Dear colleague,

Consider a one-band model of a graded Al$_x$Ga$_{1-x}$As well, with a parabolic band edge and an energy-independent mass. To first order in the mass variation, three energies of this model determine its oscillator quantum and, at the centre of the well, the curvature of the inverse mass and the extra potential that a varying mass puts into the path integral. Here are the inversion and its errors, worked on data made for the exercise and rounded as data are.

**Model and data**

Take one electron in one band, with an energy-independent mass, zero in-plane momentum and no space charge. The aluminium fraction $x$ grows as $z^2$ along the growth axis. I assume that band edge and mass are linear in $x$, and continue both profiles over the whole line:

$$V(z)=\tfrac12 m_0\omega^2z^2,\qquad m(z)=m_0(1+\lambda z^2),\qquad \lambda>0.$$

States are normalised with the measure $dz$. The levels $E_n$ are counted from the band edge at $z=0$, and their spacings are $T_n=E_n-E_{n-1}$. The three errors below are independent.

| Quantity | Value (meV) | Standard error (meV) |
|---|---|---|
| $E_0$ | 12.33 | $\sigma_0$ = 0.03 |
| $T_1$ | 24.79 | $\sigma_T$ = 0.02 |
| $T_2$ | 24.57 | $\sigma_T$ = 0.02 |

Since $\hat p=-i\hbar\,d/dz$ does not commute with $m(z)$, the Hamiltonian needs an ordering. I take the von Roos family, with real $\alpha$ and $\gamma$ and with $s=\alpha+\gamma$:

$$\hat H=\tfrac14\left(m^\alpha\hat p\,m^{-1-s}\hat p\,m^\gamma+m^\gamma\hat p\,m^{-1-s}\hat p\,m^\alpha\right)+V.$$

With $f=1/m$ and primes for $z$ derivatives, the product rule gives

$$\hat H=\tfrac12\hat pf\hat p+V+U,\qquad U=\frac{\hbar^2}{4}\,s f''+\frac{\hbar^2}{2}\,\alpha\gamma\,\frac{f'^2}{f}.$$

The BenDaniel–Duke ordering, $\alpha=\gamma=0$, has $U=0$. The others differ from it by terms in $m''$ and $m'^2$, because $f''=2m'^2/m^3-m''/m^2$ and $f'^2/f=m'^2/m^3$.

**The midpoint path integral**

The Weyl symbol $H_W$ is defined by

$$\langle z|\hat H|y\rangle=\int\frac{dp}{2\pi\hbar}\,e^{ip(z-y)/\hbar}\,H_W\!\left(\frac{z+y}{2},p\right).$$

The integral turns $p^2$ into $-\hbar^2\delta''(z-y)$. The symbol $fp^2$ therefore acts on a wave function as $-\hbar^2(f\psi''+f'\psi'+\tfrac14f''\psi)$, which is the operator $\hat pf\hat p-\hbar^2f''/4$. Hence

$$H_W=\frac{p^2}{2m}+V+Q,\qquad Q=\frac{\hbar^2}{8}f''+U. \tag{1}$$

Cut the time $t$ into $N$ steps of length $\epsilon$. The symbol of $e^{-i\epsilon\hat H/\hbar}$ agrees with $e^{-i\epsilon H_W/\hbar}$ to first order in $\epsilon$, and I assume that the product of these slices converges to the propagator. Each momentum integral is Gaussian. With fixed end points $z_0$ and $z_N$, midpoints $\bar z_j=(z_j+z_{j-1})/2$ and $\sqrt i=e^{i\pi/4}$, the result is

$$K=\lim_{N\to\infty}\int\prod_{j=1}^{N-1}dz_j\prod_{j=1}^{N}\sqrt{\frac{m(\bar z_j)}{2\pi i\hbar\epsilon}}\;\exp\left\{\frac{i}{\hbar}\left[\frac{m(\bar z_j)(z_j-z_{j-1})^2}{2\epsilon}-\epsilon V(\bar z_j)-\epsilon Q(\bar z_j)\right]\right\}. \tag{2}$$

The mass thus enters the action, the measure and the extra potential $Q$. For BenDaniel–Duke ordering that potential is $\hbar^2(1/m)''/8$.

**From paths to levels**

Define the energy $\Delta=-\hbar^2f''(0)/2=\hbar^2\lambda/m_0$ and work to first order in $g=\Delta/\hbar\omega$. The term in $\alpha\gamma$ is of order $\lambda^2$, so (1) differs from the symbol of the harmonic oscillator by

$$\delta H_W=-\frac{\lambda z^2p^2}{2m_0}+Q_0,\qquad Q_0=Q(0)=-\frac{\Delta}{4}(1+2s). \tag{3}$$

Set $t=-i\hbar\beta$ and close the paths to obtain $Z=\mathrm{Tr}\,e^{-\beta\hat H}$. Expand in $\delta H_W$ before doing the momentum integrals. Each slice contributes equally, while the remaining slices rebuild the density matrix of the oscillator. By Mehler's formula, its normalised Weyl symbol is a centred Gaussian in which $z$ and $p$ are independent, with

$$\langle z^2\rangle=\frac{\ell^2C}{2},\qquad\langle p^2\rangle=\frac{\hbar^2C}{2\ell^2},\qquad C=\frac{1+q}{1-q},$$

where $\ell^2=\hbar/m_0\omega$ and $q=e^{-\beta\hbar\omega}$. If $Z_0$ is the oscillator's partition function, then

$$-\frac{\delta Z}{\beta Z_0}=\langle\delta H_W\rangle=Q_0-\frac{\Delta}{8}C^2.$$

The sum over levels gives $(1-q)\sum_nq^n\,\delta E_n$ for the same quantity. Since $C^2=(1-q)\sum_nq^n(2n^2+2n+1)$, comparing powers of $q$ yields

$$E_n=\hbar\omega\left(n+\tfrac12\right)-\frac{\Delta}{8}(2n^2+2n+1)+Q_0. \tag{4}$$

The spacings are $T_n=\hbar\omega-n\Delta/2$. At this order they do not contain the ordering, which is why I need your $E_0$.

**Inversion and errors**

Solving (4) for the three unknown energies gives

$$\hbar\omega=2T_1-T_2,\qquad\Delta=2(T_1-T_2),\qquad Q_0=E_0-\tfrac34T_1+\tfrac14T_2. \tag{5}$$

These are linear in independent data, so the variances add with squared coefficients:

$$\sigma_{\hbar\omega}^2=5\sigma_T^2,\qquad\sigma_\Delta^2=8\sigma_T^2,\qquad\sigma_{Q_0}^2=\sigma_0^2+\tfrac58\sigma_T^2.$$

The ordering parameter follows from (3) and (5):

$$s=\frac{T_1-2E_0}{2(T_1-T_2)}-\frac14.$$

Numerator and denominator share $T_1$, so I differentiate with respect to the data themselves. To first order in the errors,

$$\delta s=\frac{-2\,\delta E_0+(\tfrac12-2s)\,\delta T_1+(\tfrac12+2s)\,\delta T_2}{\Delta},\qquad\sigma_s^2=\frac{4\sigma_0^2+(\tfrac12+8s^2)\sigma_T^2}{\Delta^2}.$$

| Parameter | Inferred value | Standard error |
|---|---|---|
| $\hbar\omega$ (meV) | 25.01 | 0.04 |
| $\Delta$ (meV) | 0.44 | 0.06 |
| $Q_0$ (meV) | -0.12 | 0.03 |
| $s$ | 0.05 | 0.14 |

The error of $E_0$ supplies 95 per cent of the variance of $s$, so that is the measurement to improve.

The levels contain $m_0$ through $\hbar\omega$ and $\Delta$ and cannot fix it separately. With an assumed $m_0$ of 0.07 electron masses, the model has $\lambda=m_0\Delta/\hbar^2$ = 4.0 × 10⁻⁴ nm$^{-2}$. Its relative error is that of $\Delta$, 13 per cent.

**Which orderings survive**

A proposed value $s_*$ can be tested without linearising a ratio. The combination

$$D=T_1-2E_0-\left(2s_*+\tfrac12\right)(T_1-T_2)$$

is linear in the data, has zero mean if $s=s_*$, and has variance $\sigma_D^2=4\sigma_0^2+(\tfrac12+8s_*^2)\sigma_T^2$.

| Ordering | $s_*$ | $D/\sigma_D$ |
|---|---|---|
| BenDaniel–Duke, $\alpha=\gamma=0$ | $0$ | 0.3 |
| $\alpha=-\tfrac12$, $\gamma=0$, for which $Q$ vanishes | $-\tfrac12$ | 3.5 |
| Zhu–Kroemer, $\alpha=\gamma=-\tfrac12$ | $-1$ | 5.5 |

The data agree with BenDaniel–Duke within one standard error and lie more than three from each of the other two. The second row is the test of the path integral (2) with no extra potential. The product $\alpha\gamma$ is absent from (4), so this inversion does not distinguish orderings with the same $s$.

The deviation $D/\sigma_D$ is plotted against the proposed $s_*$ for the three given energies; it crosses zero at $s_*$ = 0.05, and of the three marked orderings only BenDaniel–Duke has a deviation between $-1$ and $+1$. The second curve keeps the energies and $\sigma_T$ = 0.02 meV but halves $\sigma_0$. This narrows the allowed range of $s_*$ and raises the deviation of the ordering with $Q=0$ from 3.5 to 5.5 standard errors.

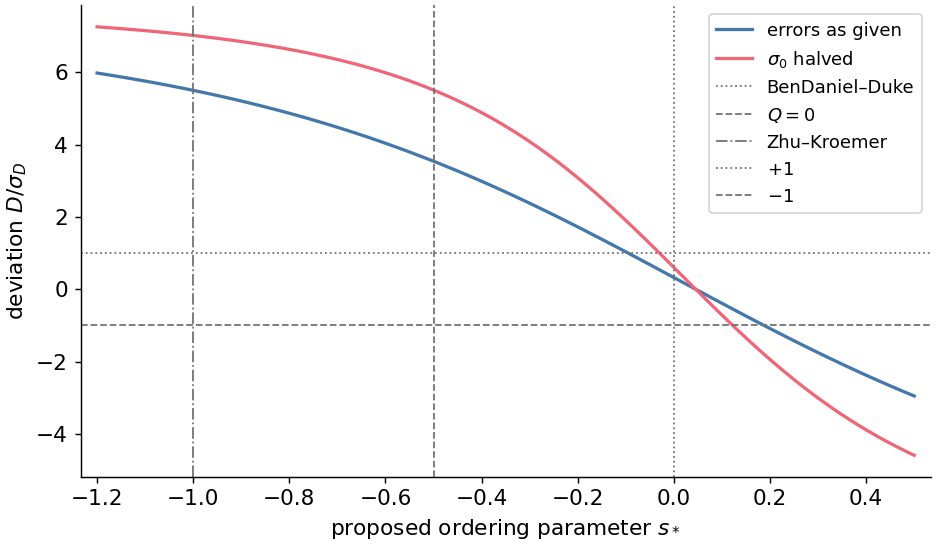

**Systematic errors**

An offset $\eta$ in your energy zero changes $E_0$ by $\eta$ and $s$ by $-2\eta/\Delta$. An offset of $\Delta/4$ = 0.11 meV therefore moves $s$ by the distance between neighbouring rows of the last table. If I kept $U$ but left $\hbar^2f''/8$ out of $Q$, the factor $1+2s$ in (3) would become $2s$, and I would overestimate $s$ by $\tfrac12$, or 3.6 standard errors.

A small quartic term $bz^4$ in the band edge adds $3b\langle z^2\rangle^2=\tfrac34b\ell^4C^2$ to $\langle\delta H_W\rangle$. The inversion (5) then returns $\Delta-6b\ell^4$ in place of $\Delta$, while $\hbar\omega$ and $Q_0$ are unchanged at first order. The values of $\lambda$ and $s$ thus rest on the parabolic profile, whereas the inferred extra potential $Q_0$ is insensitive to this distortion.

To measure the effect of truncating at first order, I diagonalised the full $\hat H$ at the inferred parameters, with $g$ = 0.018 and $\alpha=\gamma=s/2$. The basis consisted of sinc functions on a grid of spacing 0.45 $\ell$, reaching 6.75 $\ell$ on each side of the centre. The computed $E_0$, $T_1$ and $T_2$ exceed the data by 0.007, 0.017 and 0.028 meV. Subtracting these remainders from the data and inverting again shifts $\hbar\omega$ by -0.006 meV, $\Delta$ by 0.022 meV, $Q_0$ by -0.001 meV and $s$ by -0.02. Each shift is smaller than the corresponding standard error, and the corrected $s$ remains within one standard error of the BenDaniel–Duke value.

With best wishes from your colleague in theory